# Tunnelling splitting of the pseudo-Jahn–Teller double well at strong coupling

**Problem.** Two electronic states of opposite parity, separated by a small gap $2D$, are mixed by an odd vibration. Find the vibronic levels, their symmetry labels and their splittings. Apply the result to a model of O 1s ionised CO₂.

## 1. Premises and conventions

1. The electronic space is spanned by two real orthonormal states $|g\rangle$ and $|u\rangle$, even and odd under inversion and independent of the nuclear coordinate. The Pauli matrices are defined by $\sigma_z|g\rangle=|g\rangle$, $\sigma_z|u\rangle=-|u\rangle$ and $\sigma_x|g\rangle=|u\rangle$. At the symmetric geometry the energies are $+D$ and $-D$, with $D>0$.
2. There is one vibrational coordinate $Q$, odd under inversion, with mass $M$. Both states have the same primary force constant $K_0=M\omega^2$.
3. The vibronic coupling is linear in $Q$. Inversion symmetry forbids diagonal terms odd in $Q$, so the coupling is $FQ\sigma_x$. The sign of $|u\rangle$ is chosen to make $F>0$.
4. The half gap satisfies $D\ll E$ and $D\ll\hbar\omega$, where $E=F^2/2K_0$. The first inequality is what strong coupling means here.

The Hamiltonian is therefore

$$H=-\frac{\hbar^2}{2M}\frac{d^2}{dQ^2}+\frac12K_0Q^2+D\sigma_z+FQ\sigma_x .\tag{1}$$

## 2. The double well

At fixed $Q$ the electronic matrix $D\sigma_z+FQ\sigma_x$ has the square $D^2+F^2Q^2$ and zero trace. The adiabatic potentials are thus

$$U_\pm(Q)=\tfrac12K_0Q^2\pm\sqrt{D^2+F^2Q^2}.$$

The lower one has the curvature $K_0-F^2/D$ at $Q=0$, which is negative for $D<2E$. Away from the origin, $dU_-/dQ=0$ requires $\sqrt{D^2+F^2Q^2}=F^2/K_0$. This gives two minima at $\pm Q_0$, with

$$Q_0=\frac{F}{K_0}\sqrt{1-\frac{D^2}{4E^2}},\qquad U_-(\pm Q_0)=-E-\frac{D^2}{4E}.$$

Since $U_-(0)=-D$, the barrier between them has the height

$$B=E\left(1-\frac{D}{2E}\right)^2 .$$

For $D\ll E$ the wells approach $\pm F/K_0$ and their depth approaches $E$.

## 3. The conserved parity

Write $Q=\sqrt{\hbar/2M\omega}\,(a+a^\dagger)$, with $[a,a^\dagger]=1$, $N=a^\dagger a$ and $N|n\rangle=n|n\rangle$. From here on the zero-point energy $\hbar\omega/2$ is subtracted from $H$. Equation (1) becomes

$$H=\hbar\omega\left[N+\lambda(a+a^\dagger)\sigma_x\right]+D\sigma_z ,\qquad \lambda=\frac{F}{\hbar\omega}\sqrt{\frac{\hbar}{2M\omega}},\qquad \lambda^2=\frac{E}{\hbar\omega}.\tag{2}$$

The operator $R=(-1)^N$ obeys $RaR=-a$, so it reverses $Q$. Likewise $\sigma_z\sigma_x\sigma_z=-\sigma_x$. Under their product the two factors of the coupling term both change sign, while $N$ and $\sigma_z$ are unchanged. Hence

$$\Pi=\sigma_z(-1)^N,\qquad [H,\Pi]=0,\qquad \Pi^2=1 .\tag{3}$$

The eigenstates can be labelled by the eigenvalue $p=\pm1$ of $\Pi$ for any $D$ and $F$. The operator $N$ in (3) counts quanta of the undisplaced oscillator.

## 4. The levels at $D=0$

At $D=0$, $\sigma_x$ is conserved. Its eigenstates are

$$|s\rangle=\frac{|g\rangle+s|u\rangle}{\sqrt2},\qquad s=\pm1,\qquad \sigma_z|s\rangle=|{-s}\rangle .$$

For given $s$, completing the square gives the vibrational Hamiltonian

$$h_s=\hbar\omega\left[N+s\lambda(a+a^\dagger)\right]=\hbar\omega\,(a^\dagger+s\lambda)(a+s\lambda)-E .$$

For real $\beta$ define the unitary displacement operator $T(\beta)=\exp[\beta(a^\dagger-a)]$. It satisfies

$$T(\beta)\,a\,T^\dagger(\beta)=a-\beta,\qquad T(\beta)T(\beta')=T(\beta+\beta'),\qquad RT(\beta)=T(-\beta)R .$$

The first relation shows that $h_s=T(-s\lambda)\,\hbar\omega N\,T^\dagger(-s\lambda)-E$. The eigenstates and energies are then

$$|n,s\rangle=|s\rangle\otimes T(-s\lambda)|n\rangle,\qquad \varepsilon_n^{(0)}=n\hbar\omega-E .\tag{4}$$

The state $|n,s\rangle$ is an oscillator state centred at $Q=-2s\lambda\sqrt{\hbar/2M\omega}=-sF/K_0$. Each level is a doublet with one state in each well. The two states are orthogonal because their electronic factors are.

## 5. States of definite parity

Applying (3) to (4) and moving $R$ through $T$ gives $\Pi|n,s\rangle=(-1)^n|n,-s\rangle$. The normalised combinations with $\Pi=p$ are therefore

$$|\Psi_{np}\rangle=\frac{|n,+\rangle+p(-1)^n|n,-\rangle}{\sqrt2}.\tag{5}$$

The perturbation $D\sigma_z$ commutes with $\Pi$ and does not connect different $p$. Because $\sigma_z$ reverses $s$, its nonzero elements in the basis (4) are

$$\langle m,+|\sigma_z|n,-\rangle=\langle m|T(2\lambda)|n\rangle,$$

$$\langle m,-|\sigma_z|n,+\rangle=\langle m|T(-2\lambda)|n\rangle=(-1)^{m+n}\langle m|T(2\lambda)|n\rangle .$$

Inserted into (5), these contribute equally:

$$\langle\Psi_{mp}|\sigma_z|\Psi_{np}\rangle=p(-1)^n\langle m|T(2\lambda)|n\rangle .$$

Within the sector $p$, the Hamiltonian thus has the same matrix as the oscillator operator

$$H_p=\hbar\omega N-E+pD\,V,\qquad V=T(2\lambda)R .\tag{6}$$

Here $V^\dagger=RT(-2\lambda)=V$ and $V^2=T(2\lambda)T(-2\lambda)=1$, so $V$ is Hermitian with norm 1. The unperturbed levels within one sector are nondegenerate and $\hbar\omega$ apart. Nondegenerate perturbation theory gives the first-order shift $pD(-1)^n\langle n|T(2\lambda)|n\rangle$.

## 6. The overlap of the displaced states

The commutator of $a$ and $a^\dagger$ is a number, so the Baker–Campbell–Hausdorff formula gives

$$T(\beta)=e^{-\beta^2/2}\,e^{\beta a^\dagger}e^{-\beta a}.$$

Repeated lowering terminates at the vacuum:

$$e^{-\beta a}|n\rangle=\sum_{k=0}^{n}\frac{(-\beta)^k}{k!}\sqrt{\frac{n!}{(n-k)!}}\;|n-k\rangle .$$

The bra $\langle n|e^{\beta a^\dagger}$ has the same expansion with $+\beta$ in place of $-\beta$. Orthonormality pairs the terms of equal $k$, so

$$\langle n|T(\beta)|n\rangle=e^{-\beta^2/2}\sum_{k=0}^{n}\frac{n!\,(-\beta^2)^k}{(k!)^2\,(n-k)!}=e^{-\beta^2/2}L_n(\beta^2).\tag{7}$$

The sum is the defining series of the Laguerre polynomial, normalised to $L_n(0)=1$. In (6) the displacement is $\beta=2\lambda$, so $\beta^2=4E/\hbar\omega$.

## 7. Result

To first order in $D$ the levels are

$$\varepsilon_{np}=n\hbar\omega-E+p\,(-1)^nD\,e^{-2E/\hbar\omega}L_n\!\left(\frac{4E}{\hbar\omega}\right).\tag{8}$$

They form doublets centred at $n\hbar\omega-E$. The members have the parities $p=\pm1$ and are split by

$$\boxed{\;\Delta_n=2D\,e^{-2E/\hbar\omega}\left|L_n\!\left(\frac{4E}{\hbar\omega}\right)\right|\;}\tag{9}$$

Three consequences follow.

- In the lowest doublet $L_0=1$. The electronic gap is reduced by the factor $e^{-2E/\hbar\omega}$, and the lower member has $p=-1$.
- In general the lower member has $p=-1$ if $(-1)^nL_n>0$ and $p=+1$ if $(-1)^nL_n<0$. At a zero of $L_n$ the first-order splitting vanishes.
- By (5), $|n,+\rangle$ is an equal superposition of the two members. With the states (5) and the energies (8), it evolves into $|n,-\rangle$ with probability $\sin^2(\Delta_nt/2\hbar)$. The transfer time between the wells is $t_n=\pi\hbar/\Delta_n$.

## 8. Range of validity

In (6), $p$ and $D$ enter through their product. The eigenvalues are therefore $f_n(pD)$, where $f_n(z)=\sum_k c_kz^k$ is the eigenvalue of $\hbar\omega N-E+zV$ that starts from $\varepsilon_n^{(0)}$. Even powers cancel in the splitting, so (9) has no second-order correction.

The Rellich–Kato theorem applies to a simple eigenvalue that lies $\hbar\omega$ from the rest of the spectrum and is perturbed by $zV$ with $\|V\|=1$. It states that $f_n$ is analytic for $|z|<\hbar\omega/2$, with $|f_n(z)-f_n(0)|\le|z|$. Cauchy's inequality then gives $|c_k|\le(2/\hbar\omega)^{k-1}$. Summing the odd terms with $k\ge3$ bounds the error of (9):

$$|\delta\Delta_n|\le 2D\,\frac{\eta^2}{1-\eta^2},\qquad \eta=\frac{2D}{\hbar\omega}<1 .\tag{10}$$

A sufficient condition for a small relative error is thus $\eta^2\ll e^{-2E/\hbar\omega}|L_n(4E/\hbar\omega)|$. The two inequalities of premise 4 have separate roles. The condition $D\ll\hbar\omega$ controls the expansion, and $D\ll E$ places the states (4) at the minima of the double well.

## 9. Illustration: a model of O 1s ionised CO₂

Take a linear symmetric O–C–O model in which $|+\rangle$ and $|-\rangle$ carry the 1s hole on one oxygen atom or the other. Let $Q$ be the displacement of the carbon along the axis from the midpoint of the oxygens, whose separation is held fixed. This is the antisymmetric stretch: the two bonds change by $+Q$ and $-Q$.

The carbon moves against the oxygen pair, so $M$ is the reduced mass $2m_{\rm O}m_{\rm C}/(2m_{\rm O}+m_{\rm C})$. With $m_{\rm O}$ = 16 amu and $m_{\rm C}$ = 12 amu, $M$ = 8.73 amu.

The following parameters are assumed, and the results are those of the model:

- vibrational quantum $\hbar\omega$ = 0.3 eV;
- coupling constant $F$ = 10 eV/Å;
- half gap $D$ = 1 meV;
- hole lifetime $\tau$ = 5 fs, with exponential decay at the same rate from every state.

**Wells.** These values give $K_0$ = 188 eV/Å², $E$ = 266 meV and $E/\hbar\omega$ = 0.887. Premise 4 is met, since $D/E$ = 0.00376 and $D/\hbar\omega$ = 0.00333. The minima lie at $Q_0$ = 0.0532 Å on either side of the origin, and the barrier is $B$ = 265 meV.

With the zero-point energy restored, the $n=0$ doublet lies below the top of the barrier and the higher doublets lie above it. Equation (9) covers both cases, because its derivation placed no condition on $n$.

**Splittings.** For an independent check, (2) is diagonalised in the undisplaced basis. The sector $p$ is spanned by the oscillator states $|m\rangle$ combined with the electronic state of $\sigma_z=p(-1)^m$. The diagonal elements are $m\hbar\omega+pD(-1)^m$, and the elements between $m$ and $m+1$ are $\hbar\omega\lambda\sqrt{m+1}$. The check uses 30 states in each sector.

| $n$ | $L_n(4E/\hbar\omega)$ | $\Delta_n$ from (9), meV | $\Delta_n$ by diagonalisation, meV | $p$ of lower member |
|---|---|---|---|---|
| 0 | 1 | 0.3393 | 0.3393 | −1 |
| 1 | −2.55 | 0.8646 | 0.8646 | −1 |
| 2 | 0.198 | 0.06722 | 0.06723 | −1 |
| 3 | 1.79 | 0.6089 | 0.6089 | +1 |

The largest difference between the two columns of splittings is 5.1 × 10⁻⁶ meV, within the bound of 8.9 × 10⁻⁵ meV from (10). The $n=2$ splitting is the smallest of the four because $4E/\hbar\omega$ = 3.55 lies close to the zero $2+\sqrt2$ of $L_2$. The parity order is reversed at $n=3$.

Equation (8) gives both the size and the parity order of each doublet through the difference $\varepsilon_{n,+1}-\varepsilon_{n,-1}$, which is plotted against $E/\hbar\omega$ at $D$ = 1 meV; its magnitude is $\Delta_n$, and it is positive where the lower member has $p=-1$. The $n=0$ curve falls exponentially, while each higher curve changes sign $n$ times, at the zeros of $L_n$, before it decays. The model, at $E/\hbar\omega$ = 0.887, lies just beyond the last zero of the $n=2$ curve and in a range where the $n=3$ curve is negative.

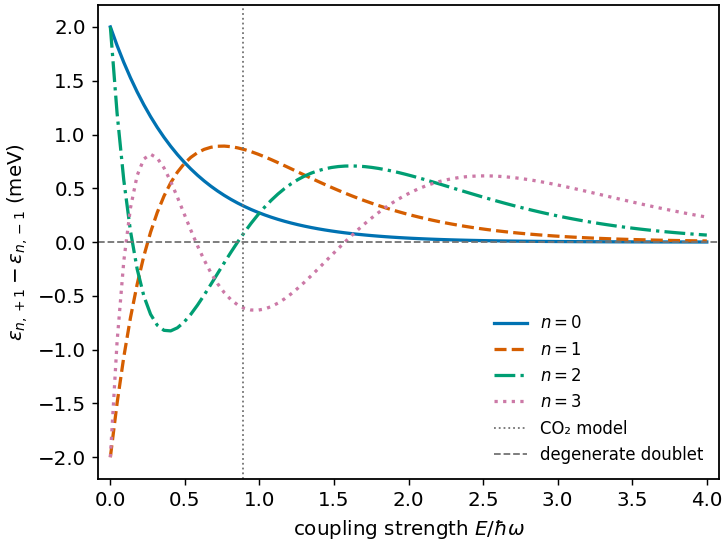

**Localisation.** The coupling reduces the gap of 2 meV by the factor 0.170 in the lowest doublet. It lengthens the transfer time from $\pi\hbar/2D$ = 1.03 ps at $F=0$ to $t_0$ = 6.09 ps, which is 1200 lifetimes.

To bound the transfer before decay, write the state as $|+\rangle\psi_++|-\rangle\psi_-$, with $\psi_-=0$ at $t=0$. Equation (2) gives $i\hbar\dot\psi_-=h_-\psi_-+D\psi_+$. Since $h_-$ generates unitary motion and $\|\psi_+\|\le1$, it follows that $\|\psi_-\|\le Dt/\hbar$ for any $F$. Averaging $\|\psi_-\|^2$ over the distribution $e^{-t/\tau}/\tau$ of decay times bounds the probability of decay on the other oxygen by $2(D\tau/\hbar)^2$ = 1.2 × 10⁻⁴.

Each state of definite parity has equal weight on the two oxygen atoms. A hole created on one of them nevertheless decays on that same atom, except with a probability of at most 1.2 × 10⁻⁴.